# Minimum-move recipe update: limits and scaling

A process with more knobs than outputs has many recipes that reach the same target. The minimum-move update selects the one closest to the recipe in place, with distance measured by a cost matrix. This page derives the update, reduces it to dimensionless groups, and works out its regimes for a scanner exposure in which dose and focus offset set one mean linewidth.

## The update and its premises

The process model is

$$y = Bu + d,$$

with $m$ outputs $y$, $n\ge m$ knobs $u$, and a disturbance $d$. The premises are:

- $B$ has full row rank.
- $W$ is symmetric and positive definite.
- The knobs are continuous and no bound is active.

Let $u_0$ be the recipe in place, $T$ the target and $d_{\rm est}$ the estimate of $d$ for the next run. Define the move $v=u-u_0$ and the residual

$$r = T-Bu_0-d_{\rm est}.$$

The recipe is on target in the model when $Bv=r$. Among all such moves, the cost $J=v^TWv$ is smallest for

$$v^*=Kr,\qquad K=W^{-1}B^T\left(BW^{-1}B^T\right)^{-1}.$$

**Proof.** Since $BK=1$, the move $v^*$ is feasible. Any other feasible move is $v^*+z$ with $Bz=0$ and $z\neq0$. The cross term in its cost is

$$2z^TWv^*=2(Bz)^T(BW^{-1}B^T)^{-1}r=0.$$

The cost therefore rises by $z^TWz>0$, so the minimum is unique. Its value is $J^*=r^T(BW^{-1}B^T)^{-1}r$.

Two consequences follow at once.

- The true output misses the target by $y-T=d-d_{\rm est}$. The choice of $W$ does not enter this miss.
- For $n=m$ the matrix $B$ is invertible and $K=B^{-1}$. The cost matrix then drops out, because there is no freedom left for it to settle.

## The scanner model

Let $E$ be the dose and $f$ the focus setting measured from best focus. The model linewidth is

$$y=aE+\kappa f^2+\text{const}.$$

Linearised at the working focus $f_0$, it has the gains

$$B=(a,\;b),\qquad b=2\kappa f_0.$$

The cost is set by two move scales, $W=\mathrm{diag}(1/s_E^2,\,1/s_f^2)$. A move of one scale on one knob then costs one unit.

Dose is given in J/m²; 1 mJ/cm² equals 10 J/m². The numbers describe a model scanner:

| Quantity | Value | Status |
|---|---|---|
| Target linewidth $T$ | 40 nm | given |
| Linewidth of the last lot | 40.6 nm | given |
| Working focus $f_0$ | 30 nm | given |
| Dose gain $a$ | −0.15 nm per J/m² | assumed |
| Focus curvature $\kappa$ | -4 × 10⁻⁴ nm⁻¹ | assumed |
| Dose move scale $s_E$ | 5 J/m² | assumed |
| Focus move scale $s_f$ | 20 nm | assumed |

The disturbance estimate is taken from the last lot, $d_{\rm est}=y_{\rm last}-Bu_0$. Hence $r=T-y_{\rm last}$, which is −0.600 nm. The focus gain $b$ is −0.0240 nm of linewidth per nm of focus.

## Dimensional analysis

The linear problem contains $r,a,b,s_E,s_f$. Linewidth, dose and focus may each be given their own unit: although focus is also a length, rescaling its unit alone, with $b$ and $s_f$ changed accordingly, leaves the problem the same. Five quantities and three independent units leave two groups:

$$\rho=\frac{b\,s_f}{a\,s_E},\qquad \frac{r}{a\,s_E}.$$

Multiplying $W$ by a positive constant does not change the minimiser. This rescales $s_E$ and $s_f$ together, which changes the second group but not $\rho$. The normalised moves $av_E/r$ and $bv_f/r$ can therefore depend on $\rho$ alone. Inserting $B$ and $W$ gives

$$\frac{av_E}{r}=\frac{1}{1+\rho^2},\qquad \frac{bv_f}{r}=\frac{\rho^2}{1+\rho^2}.$$

These are the shares of the linewidth correction carried by dose and focus, and they add to one. With

$$S=BW^{-1}B^T=a^2s_E^2(1+\rho^2),$$

the cost is $J^*=r^2/S$.

For several outputs there is one more invariance. Replacing $B$ by $QB$ and $r$ by $Qr$, with $Q$ invertible, leaves $Kr$ unchanged, since the constraint $Bv=r$ is the same. The units or weights given to the outputs do not affect an on-target update.

For the model scanner:

| Result | Value |
|---|---|
| Gain ratio $\rho$ | 0.640 |
| Dose move $v_E$ | 2.84 J/m² |
| Focus move $v_f$ | 7.26 nm |
| Dose share | 0.709 |
| Focus share | 0.291 |
| Cost $J^*$ | 0.454 |

A dose-only correction costs $r^2/(as_E)^2$, here 0.640. Using both knobs divides that cost by $1+\rho^2$.

## Small and large gain ratio

For $|\rho|\ll1$ dose does most of the work:

$$v_E=\frac ra\left(1-\rho^2+O(\rho^4)\right),\qquad v_f=\frac rb\left(\rho^2+O(\rho^4)\right).$$

For $|\rho|\gg1$ the roles are exchanged:

$$v_E=\frac ra\left(\rho^{-2}+O(\rho^{-4})\right),\qquad v_f=\frac rb\left(1-\rho^{-2}+O(\rho^{-4})\right).$$

The shares are equal at $|\rho|=1$. Solving this condition for one parameter, with the others held at their values above, places each crossover:

| Parameter | Small value | Large value | Crossover |
|---|---|---|---|
| $\lvert a\rvert$ | focus corrects | dose corrects | 0.0960 nm per J/m² |
| $\lvert b\rvert$ | dose corrects | focus corrects | 0.0375 nm per nm |
| $s_E$ | focus corrects | dose corrects | 3.20 J/m² |
| $s_f$ | dose corrects | focus corrects | 31.2 nm |
| $\lvert f_0\rvert$ | dose corrects | focus corrects | 46.9 nm |

The last row follows from $b=2\kappa f_0$, which makes $|\rho|=|f_0|/f_\times$ with

$$f_\times=\frac{|a|s_E}{2|\kappa|s_f}.$$

**Width of the crossover.** Truncating the dose share to $1-\rho^2$ gives a relative error that can be found in closed form:

$$\frac{1-\rho^2}{1/(1+\rho^2)}=1-\rho^4.$$

The truncated share is low by the fraction $\rho^4$. For a tolerance $\tau$ the small-ratio formula holds up to $|\rho|=\tau^{1/4}$. By the same algebra, the truncated focus share $1-\rho^{-2}$ holds from $|\rho|=\tau^{-1/4}$ upward. With $\tau$ set to 0.01, these borders lie at focus distances of 14.8 nm and 148 nm. The working focus lies between them, so the full expression is needed there.

Which knob carries the correction as the working focus moves away from best focus? The plot shows the full dose and focus shares against $|f_0|$, with $a$, $\kappa$, $s_E$ and $s_f$ held at their values in the scanner table and the borders drawn for $\tau$ = 0.01. Dose leads up to the crossover at 46.9 nm and focus leads beyond it, with a gradual handover that fills the range between the two borders.

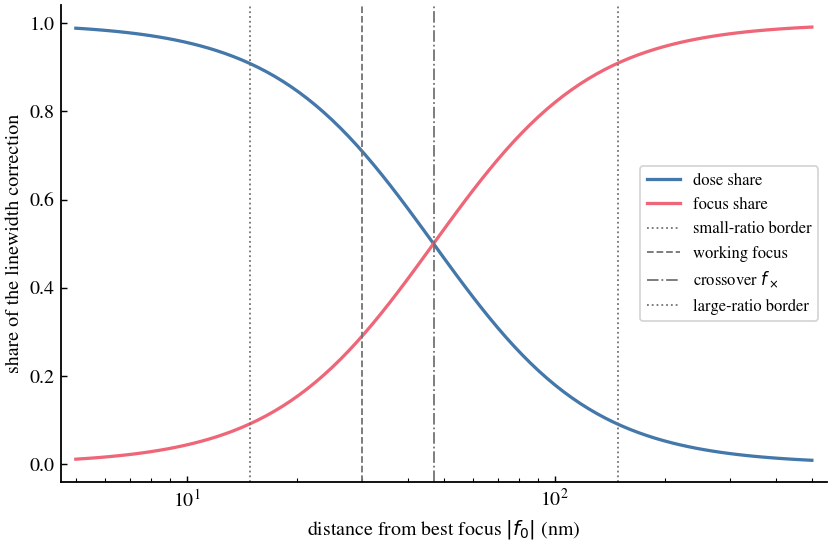

**The focus move is not monotonic in the focus gain.** In units of its scale it is

$$\frac{v_f}{s_f}=\frac{r}{as_E}\,\frac{\rho}{1+\rho^2}.$$

At fixed $r,a,s_E,s_f$ its magnitude peaks at $|\rho|=1$. A weak focus gain makes focus a poor lever; a strong one makes a small move sufficient. The peak is $s_f|r|/(2|a|s_E)$, here 8 nm.

## Size of the residual

In the linear model both moves grow as $r$ and the cost grows as $r^2$. If moves are restricted to $v^TWv\le1$, the target can be reached precisely when $J^*\le1$, that is, when

$$|r|\le\sqrt S.$$

This reach is 0.890 nm, and the residual in the example lies inside it. Dose alone has the reach $|a|s_E$. For small $|\rho|$, focus extends it by the factor $1+\rho^2/2$ to leading order. For large $|\rho|$, the reach approaches $|b|s_f$.

## Coupled move costs

A cost matrix may favour moving the knobs together or apart. Write

$$W^{-1}=\begin{pmatrix}s_E^2&c\,s_Es_f\\ c\,s_Es_f&s_f^2\end{pmatrix},\qquad |c|<1.$$

The update gives

$$\frac{av_E}{r}=\frac{1+c\rho}{1+2c\rho+\rho^2},\qquad \frac{bv_f}{r}=\frac{\rho(\rho+c)}{1+2c\rho+\rho^2}.$$

**Weak coupling.** Expanding at fixed $\rho$,

$$\frac{av_E}{r}=\frac1{1+\rho^2}-c\,\frac{\rho(1-\rho^2)}{(1+\rho^2)^2}+O(c^2).$$

The first-order shift vanishes at $|\rho|=1$.

**Strong coupling.** Put $c=1-\varepsilon$ and keep $1+\rho\neq0$. Then

$$\frac{av_E}{r}=\frac1{1+\rho}\left[1+\varepsilon\frac{\rho(1-\rho)}{(1+\rho)^2}+O(\varepsilon^2)\right].$$

At $\varepsilon\to0$ the moves satisfy $v_E/s_E=v_f/s_f$: the two knobs act as one.

**A second crossover.** For small $|\rho|$ the focus share is $\rho^2+c\rho$ to leading order in each term. The terms have equal magnitude at $|\rho|=|c|$. Below that point the coupling, rather than the focus gain, decides the focus move. For $\rho>0$ the focus share is negative when $c<-\rho$: focus then moves against the linewidth correction because the cost favours that combination with dose. In the example this happens for $c$ below −0.640.

## A soft target

Suppose the exact constraint is replaced by a penalty with weight $\mu>0$:

$$\min_v\;(r-Bv)^2+\mu\,v^TWv.$$

For one output, setting the gradient to zero gives $\mu Wv=B^T(r-Bv)$. Multiplication by $BW^{-1}$ gives $Bv=Sr/(S+\mu)$, so

$$v=\frac{W^{-1}B^Tr}{S+\mu},\qquad r-Bv=\frac{\mu}{S+\mu}\,r.$$

- For $\mu\ll S$ the applied fraction of the full move is $1-\mu/S+O(\mu^2/S^2)$. The on-target update is the limit $\mu\to0$.
- For $\mu\gg S$ the fraction is $(S/\mu)(1-S/\mu+\dots)$, and the recipe hardly moves.
- At $\mu=S$, here 0.793 nm², half of the correction is applied.

To leave the fraction $\tau$ of the residual uncorrected, set $\mu=S\tau/(1-\tau)$. For the tolerance used above this is 0.00801 nm². The ratio of dose move to focus move does not depend on $\mu$.

## Focus curvature

The linear update drops a term of the scanner model. The full change in linewidth is

$$av_E+\kappa\left[(f_0+v_f)^2-f_0^2\right]=r+\kappa v_f^2.$$

With uncoupled costs, inserting the focus move gives the miss

$$\kappa v_f^2=r\,p\,\frac{\rho^2}{(1+\rho^2)^2},\qquad p=\frac{r\kappa s_f^2}{a^2s_E^2}.$$

The new group $p$ brings back the size of the residual. Relative to $r$, the miss behaves as $p\rho^2$ for small $|\rho|$ and as $p/\rho^2$ for large $|\rho|$. As $f_0$ varies, $p$ stays fixed and the relative miss has its largest magnitude, $|p|/4$, at $f_\times$. Positive $p$ means overshoot.

In the example $p$ is 0.171 and the miss is −0.0211 nm, provided that the disturbance stays as estimated. The miss scales as $r^2$, so halving the residual divides it by four.

**At best focus.** For $f_0=0$ the linear gain $b$ vanishes and the linear update uses dose alone, whatever the residual. The quadratic model gives a sharper answer. Let $t=(v_f/s_f)^2\ge0$ and eliminate dose:

$$J(t)=\frac{(r-\kappa s_f^2t)^2}{a^2s_E^2}+t,\qquad J'(0)=1-2p.$$

Since $J$ is convex in $t$, dose alone is the minimum-move answer for $p\le1/2$. For $p>1/2$ the minimum lies at

$$t^*=\left(p-\tfrac12\right)\left(\frac{as_E}{\kappa s_f^2}\right)^2.$$

There are then two equally cheap recipes, one on each side of best focus, and the focus move grows as $\sqrt{p-1/2}$. The threshold residual is

$$r_c=\frac{a^2s_E^2}{2\kappa s_f^2},$$

here −1.76 nm. It has the sign of $\kappa$, because defocus can shift the linewidth in that direction alone.

## A wrong focus gain

Let the true gains be $(a,b)$ and the controller's gains $(a,\lambda b)$. Assume constant gains, a constant disturbance, uncoupled costs and no measurement noise. After each lot the controller resets $d_{\rm est}$ to the measured linewidth minus its own prediction $\hat Bu$. Its residual is then the measured error $e_k=T-y_k$, and

$$e_{k+1}=(1-B\hat K)e_k=g\,e_k,\qquad g=\frac{\lambda(\lambda-1)\rho^2}{1+\lambda^2\rho^2}.$$

The error vanishes after one update for $\lambda=1$, and also for $\lambda=0$, where the controller uses dose alone and its dose gain is right.

- For small $|\lambda|$, $g=-\lambda\rho^2+O(\lambda^2)$.
- For large $|\lambda|$ at fixed nonzero $\rho$, $g=1-1/\lambda+O(\lambda^{-2})$. Correction is slow for positive $\lambda$, and the error grows for negative $\lambda$.

Convergence requires $|g|<1$, which is equivalent to

$$1+\lambda\rho^2>0\quad\text{and}\quad 2\lambda^2\rho^2-\lambda\rho^2+1>0.$$

The second condition holds for every $\lambda$ when $\rho^2<8$, since its quadratic then has no real root. In the example, convergence therefore requires $\lambda$ above −2.44.

Mistaking the side of best focus reverses the sign of the focus gain, $\lambda=-1$. Then

$$g=\frac{2\rho^2}{1+\rho^2}.$$

The error shrinks for $|\rho|<1$ and grows for $|\rho|>1$. The crossover between dose-led and focus-led correction is thus also the stability border for a sign error. At the working focus the factor is 0.581 per lot, so the linear loop still converges. Beyond $f_\times$ the same mistake drives the linewidth away from target.